Student: My data, made for this exercise, mimic a simulation of Ag⁺ cage motion in superionic α-AgI at T = 450 K, with ion mass m = 107.87 amu. The normalised velocity autocorrelation C(t) has its first minimum at t₁ = (0.40 ± 0.01) ps, where C = −b with b = 0.30 ± 0.02. How can one point reveal a memory kernel?

Lecturer: By assuming its form. Take one Cartesian velocity component v of a classical ion in equilibrium, so ⟨v²⟩ = kT/m, with k Boltzmann's constant, and C(t) = ⟨v(t)v(0)⟩/⟨v²⟩. Mori's projection gives a generalised Langevin equation whose random force is uncorrelated with v(0), hence

C′(t) = −∫₀ᵗ K(t−s)C(s) ds.

Our model is K(t) = Ω² exp(−t/τ), with unknown cage frequency Ω and memory time τ. Differentiating gives

C″ + C′/τ + Ω²C = 0, C(0) = 1, C′(0) = 0,

so

C(t) = exp(−t/(2τ)) [cos ωt + sin ωt/(2τω)], ω² = Ω² − 1/(4τ²).

Student: Wouldn't any memory produce a dip?

Lecturer: No. For 2Ωτ < 1 the bracket becomes a sum of positive hyperbolic terms, and at 2Ωτ = 1 it is 1 + t/(2τ). Your negative minimum requires 2Ωτ > 1. Then

C′(t) = −(Ω²/ω) exp(−t/(2τ)) sin ωt,

so t₁ = π/ω and b = exp(−t₁/(2τ)). With L = −ln b and S = π² + L², the inversion reads

τ = t₁/(2L) = 0.166 ps,
Ω = √S/t₁ = 8.41 ps⁻¹.

Time t runs along the horizontal axis of the plot, which shows C(t) for three memory times at fixed Ω = 8.41 ps⁻¹. With the fitted τ = 0.166 ps, for which 2Ωτ = 2.79, the curve has its first minimum at your t₁ and −b, then rings down. With the shorter memories, 2Ωτ = 1 and 1/2, it decays without a dip.

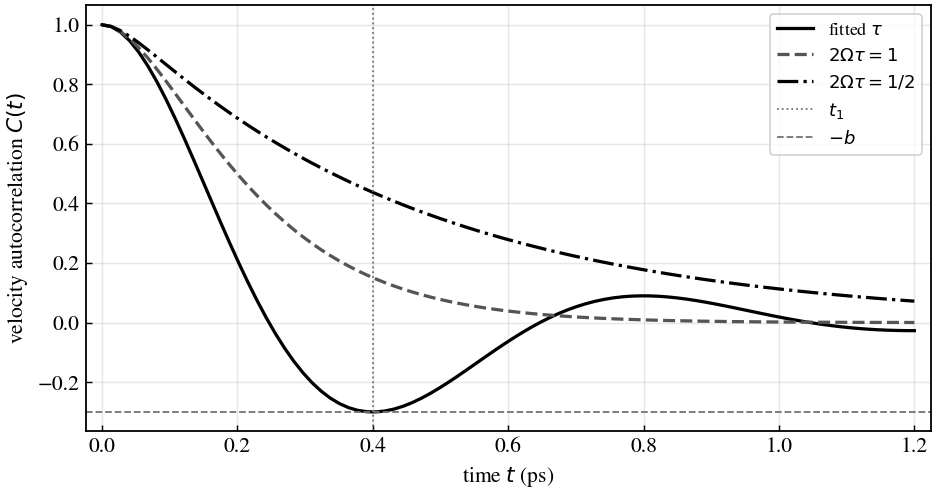

Student: But a caged ion shouldn't diffuse.

Lecturer: This cage forgets. Integrating the differential equation from zero to infinity gives Ω²∫₀^∞ C dt = 1/τ. The Green–Kubo relation D = (kT/m)∫₀^∞ C dt then yields the model's diffusion coefficient,

D = kT/(mΩ²τ) = 2kTLt₁/(mS) = 2.95 × 10⁻⁵ cm²/s.

It vanishes as τ → ∞ at fixed Ω.

Student: With that uncertainty in the depth, I distrust those digits.

Lecturer: Propagate to first order, holding T and m fixed. Since δL = −δb/b,

δτ/τ = δt₁/t₁ + (1/L) δb/b,
δΩ/Ω = −δt₁/t₁ − (L/S) δb/b,
δD/D = δt₁/t₁ − [(π² − L²)/(LS)] δb/b.

Treat your uncertainties as independent standard deviations, with relative sizes p = 2.5% for t₁ and q = 6.7% for b. Adding each line's terms in quadrature gives 6.1% for τ, 2.6% for Ω and 4.8% for D. The depth dominates the error of τ, the timing that of Ω.

Student: I object. D goes as 1/(Ω²τ), so twice Ω's error and τ's error combine in quadrature to 8.0%.

Lecturer: That assumes independence, but both come from the same two readings. The covariance of their relative errors is −p² − q²/S. Add four times this to your variance and you recover 4.8%.

Student: Still, fitting two parameters to two numbers tests nothing.

Lecturer: Agreed, so take a third, independent reading, also made for the exercise: the mean-square displacement gives D = 3.1 × 10⁻⁵ cm²/s with standard deviation 2 × 10⁻⁶ cm²/s. Our prediction has standard deviation 1.4 × 10⁻⁶ cm²/s. The two values differ by 0.61 times their combined standard deviation, so they agree within the errors. The exponential kernel fitted to the dip also accounts for the area under C.